# How a swollen PMMA lamella shifts the duty cycle

A block-copolymer film consists of vertical lamellae, alternately poly(methyl methacrylate), PMMA, and a partner block. One alumina cycle adds material to the PMMA and enlarges it. The question is how wide the PMMA line is afterwards, given that the pitch cannot change.

## Conventions and premises

The pitch $L$ is the width of one PMMA lamella plus one partner lamella. The film height is $h_0$ before the cycle and $h$ after it, and $H=h/h_0$ is the height ratio. The PMMA occupies the fraction $f$ of the film volume before the cycle, with $0<f<1$. The duty cycle $\varphi$ is the width fraction of the PMMA lamella after the cycle, with the added alumina counted as part of that lamella.

Four premises define the model.

1. **Rectangles.** Each lamella has a rectangular cross-section before and after the cycle, and its length along the line stays fixed.
2. **Pinned pitch.** $L$ is the same before and after.
3. **One block grows.** The PMMA volume is multiplied by $g>1$, and the partner volume is unchanged.
4. **Common height.** Both blocks end at the same height, before and after.

Since the length is fixed, volumes can be compared through cross-sectional areas. Since the initial height is common, $f$ is also the initial width fraction of the PMMA.

## The smallest model: two equal stripes

Take one pitch with one rectangle per block, each of initial width $L/2$. This is the case $f=\tfrac12$, and $g$ is then the one remaining dimensionless parameter.

For numbers, let the pitch be 28 nm and the initial height 30 nm. The swelling factor is an assumed model parameter, $g=$ 1.25. Each stripe starts 14 nm wide.

**Stop and predict.** The PMMA volume grows by the factor $g$. How wide is the PMMA stripe afterwards?

A tempting answer is $gL/2$, which is 17.5 nm. Test it against the pitch. That answer puts all the growth into the width, so the height stays at $h_0$. The partner, with unchanged volume and height, then keeps its 14 nm. The two widths add up to 31.5 nm, which is more than the pitch of 28 nm. The answer violates premise 2, so the height has to take part.

**Stop and predict.** Which three equations fix the two widths and the height? Write them down before reading on.

Call the final widths $w_A$ for the PMMA and $w_B$ for the partner. The two volume statements and the pinned pitch give

$$
w_A h = g\,\frac{L}{2}h_0,\qquad
w_B h = \frac{L}{2}h_0,\qquad
w_A+w_B=L .
$$

There are three equations for three unknowns. Add the first two and use the third on the left:

$$
Lh=\frac{1+g}{2}\,Lh_0
\quad\Longrightarrow\quad
H=\frac{1+g}{2}.
$$

Insert this height into the first two equations:

$$
\frac{w_A}{L}=\frac{g}{1+g},\qquad
\frac{w_B}{L}=\frac{1}{1+g}.
$$

The widths stand in the ratio $g:1$. At a common height, widths are proportional to volumes, and the volumes started equal.

| Quantity | Before | After |
|---|---|---|
| PMMA width (nm) | 14 | 15.6 |
| Partner width (nm) | 14 | 12.4 |
| Common height (nm) | 30 | 33.75 |
| PMMA area (nm²) | 420 | 525 |
| Partner area (nm²) | 420 | 420 |

The last row confirms that the partner has kept its area although it has become narrower. It has become taller by the same factor by which it lost width.

The duty cycle moves from $\tfrac12$ to 0.556. If the centre of the PMMA stripe stays in place and the stripe remains mirror-symmetric, each of its two edges moves outward by half the width change, 0.778 nm.

## What the common height contributes

**Stop and predict.** Drop premise 4 and freeze both widths at $L/2$ instead. What happens to the duty cycle, and what happens to the mean film height?

With frozen widths, the PMMA must put its whole growth into height. It reaches $gh_0$ while the partner stays at $h_0$. The duty cycle remains $\tfrac12$, and a step of height $(g-1)h_0$, here 7.50 nm, appears between the blocks.

The mean height is

$$
\frac{gh_0+h_0}{2}=\frac{1+g}{2}\,h_0 ,
$$

the same as in the common-height model. The reason is that mean height times pitch equals total area, and neither the total area nor the pitch depends on how the growth is shared out. Premises 1 to 3 therefore fix the mean height, and premise 4 turns that height into a width.

A reading of the mean height alone cannot distinguish the two cases. A reading of the PMMA width can.

## The general statement

Now let the PMMA start with any fraction $f$. Its initial width is $fL$, and the partner's is $(1-f)L$.

**Stop and predict.** In the two-stripe result, $H$ was the average of $g$ and $1$ with equal weights. What are the weights now?

The volume statements become

$$
w_A h=g f L h_0,\qquad w_B h=(1-f)L h_0 .
$$

Their sum, with $w_A+w_B=L$, gives

$$
H=1-f+fg .
$$

The weights are the initial volume fractions. Division of the first volume statement by $Lh$ gives the duty cycle:

$$
\varphi=\frac{w_A}{L}=\frac{fg}{1-f+fg}.
$$

**Compare with the smallest model.** Set $f=\tfrac12$. The height ratio becomes $(1+g)/2$, and the duty cycle becomes $(g/2)/[(1+g)/2]=g/(1+g)$. Both agree with the two-stripe solution for every $g>1$.

Three limits test the formula further:

- For $g\to1$, $H\to1$ and $\varphi\to f$. Without growth nothing moves.
- For $f\to1$, $H\to g$ and $\varphi\to1$. A film made of PMMA alone can grow upward but not sideways.
- For $f\to0$, $H\to1$ and $\varphi\to0$. There is nothing to swell.

The same pitch, initial height and assumed $g$ can be used with an unequal film, $f=$ 0.4:

| Quantity | $f=\tfrac12$ | $f=$ 0.4 |
|---|---|---|
| Height ratio $H$ | 1.125 | 1.100 |
| Duty cycle $\varphi$ | 0.556 | 0.455 |
| PMMA width before (nm) | 14 | 11.2 |
| PMMA width after (nm) | 15.6 | 12.7 |
| Width change (nm) | 1.56 | 1.53 |

## The shift and its first-order form

Subtract the initial fraction from the duty cycle:

$$
\varphi-f=\frac{fg-f(1-f+fg)}{H}
=\frac{f(1-f)(g-1)}{1+f(g-1)} .
$$

For $g>1$ and $0<f<1$ every factor is positive, so the PMMA line widens.

**Stop and predict.** For small $g-1$ a first-order estimate drops the second term of the denominator. Does the estimate come out too large or too small, and by what factor?

The first-order shift is

$$
(\varphi-f)_1=f(1-f)(g-1).
$$

The full shift is this expression divided by $H$. Since $H>1$, the estimate is too large, and the factor is $H$ itself. In the two-stripe model the estimated width change is 1.75 nm, the full one is 1.56 nm, and their ratio is 1.125, equal to the height ratio in the table.

## Which film shifts most?

**Stop and predict.** Hold $g$ fixed and vary $f$. The shift vanishes at $f=0$ and at $f=1$. Does its maximum lie at $f=\tfrac12$, below it or above it?

Differentiate the shift with respect to $f$. Since $H=1+f(g-1)$,

$$
\frac{\partial(\varphi-f)}{\partial f}=\frac{g}{H^2}-1 .
$$

At $f=0$ this slope equals $g-1>0$, and at $f=1$ it equals $1/g-1<0$. Between these ends $H$ rises steadily, so the slope crosses zero once, at $H=\sqrt g$. Solve $1+f(g-1)=\sqrt g$:

$$
f_*=\frac{\sqrt g-1}{g-1}=\frac{1}{1+\sqrt g},
\qquad
(\varphi-f)_{\max}=\frac{\sqrt g-1}{\sqrt g+1}.
$$

For $g>1$ the maximum lies below $\tfrac12$. With the assumed $g$ it is at $f_*=$ 0.472, and the width change there is 1.560 nm, compared with 1.556 nm for equal stripes.

The initial PMMA fraction $f$ runs from 0 to 1 in the plot of the width change $(\varphi-f)L$ and its first-order estimate, with the pitch held at 28 nm and the assumed swelling factor at $g=$ 1.25. The estimate lies above the full result everywhere between the ends. It peaks at $f=\tfrac12$, whereas the full curve has its maximum slightly to the left, at the marked $f_*$.

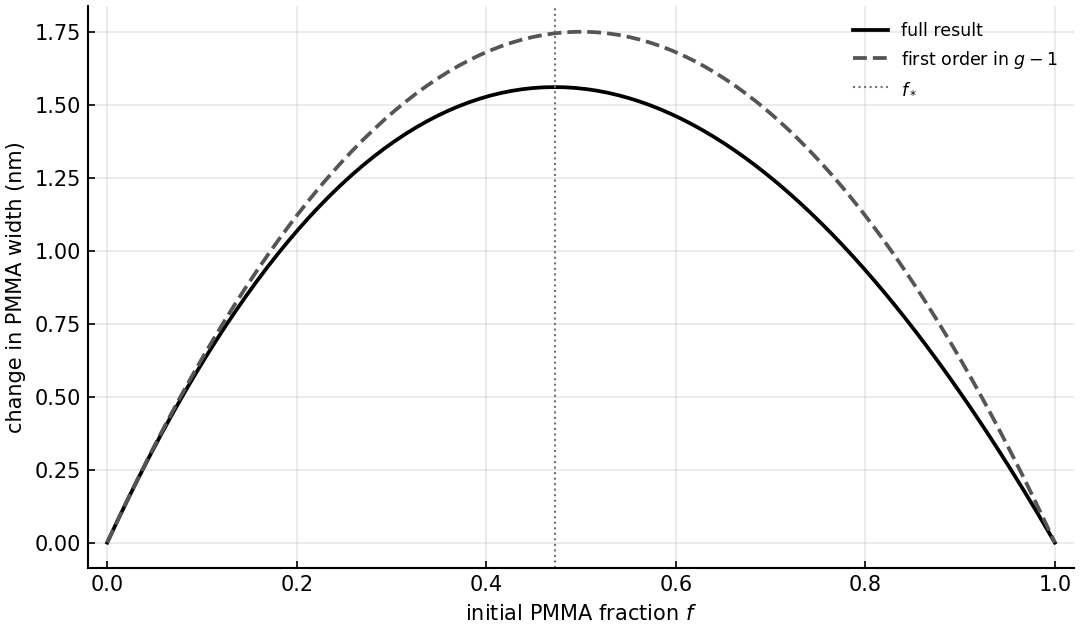

The condition $H=\sqrt g$ has a geometric reading. The PMMA width grows by the factor $g/H$ and its height by the factor $H$. At the maximum both factors equal $\sqrt g$, so the growth is shared equally between width and height.

## Does the way of swelling matter?

### Uneven swelling across the lamella

Let $u$ run from 0 to 1 across the initial PMMA width. Replace the uniform factor $g$ by the local factor

$$
\gamma(u)=1+6(g-1)\,u(1-u),
$$

which equals 1 at both walls and is largest in the middle.

**Stop and predict.** Does the duty cycle differ from that of a uniformly swollen lamella?

The derivation used the total PMMA volume. That volume is now multiplied by

$$
\int_0^1\gamma(u)\,du=1+6(g-1)\left(\frac12-\frac13\right)=g .
$$

The factor is the same, so $H$ and $\varphi$ are the same. For any profile that respects the four premises, $g$ stands for the average of the local factor over the initial PMMA volume.

### Growth in two steps

Split the growth into $g=g_1g_2$, and let the four premises hold in each step. After the first step the height ratio is $H_1=1-f+fg_1$, and the duty cycle is $\varphi_1=fg_1/H_1$. The second step starts from the fraction $\varphi_1$.

**Stop and predict.** Does the final height depend on the split?

The second height ratio is $H_2=1-\varphi_1+\varphi_1g_2$. Multiply it by $H_1$, and use $H_1(1-\varphi_1)=1-f$ and $H_1\varphi_1=fg_1$:

$$
H_1H_2=1-f+fg_1g_2 .
$$

This is the one-step result. The duty cycle follows the same pattern, which is easiest to see in the ratio of the two widths:

$$
\frac{\varphi}{1-\varphi}=g\,\frac{f}{1-f}.
$$

Each step multiplies this ratio by its own swelling factor, so the final ratio depends on the product $g_1g_2$ and not on the split.

## Three problems

Work each one before reading its solution. All use the pitch of 28 nm and the four premises.

**Problem 1: width from height.** An equal-stripe film rises from 30 nm to a common height of 32.4 nm. Find the swelling factor and the PMMA width.

*Solution.* The height ratio is $H=$ 1.08. Inversion of $H=(1+g)/2$ gives $g=2H-1=$ 1.16. The partner width is $L/(2H)$, so the PMMA width is

$$
w_A=L\left(1-\frac{1}{2H}\right),
$$

which is 15.0 nm. The height reading has replaced the assumed swelling factor.

**Problem 2: design for equal lines.** The film should have equal widths after the cycle, with the assumed $g=$ 1.25. Which initial fraction is needed?

*Solution.* Equal final widths mean $\varphi/(1-\varphi)=1$. The width-ratio formula then requires $f/(1-f)=1/g$, so

$$
f=\frac{1}{1+g}.
$$

The value is 0.444, and the initial PMMA width is 12.4 nm. The film must start with a PMMA line that is too narrow, and the cycle widens it to half the pitch.

**Problem 3: a process window.** An equal-stripe film has the target width 15.6 nm from the first table, with a tolerance of ±0.5 nm. Which swelling factors are allowed?

*Solution.* Solve $w_A/L=g/(1+g)$ for the swelling factor:

$$
g=\frac{w_A}{L-w_A}.
$$

This function rises with $w_A$ for $0<w_A<L$, so the two ends of the width window give the two ends of the swelling window. The allowed range runs from 1.163 to 1.344.

The range is not centred on 1.25: the margin is 0.0869 below and 0.0942 above. The second derivative, $2L/(L-w_A)^3$, is positive, so equal steps in width require larger steps in $g$ on the upper side. As the PMMA takes up more of the pitch, a given increase in width needs more swelling.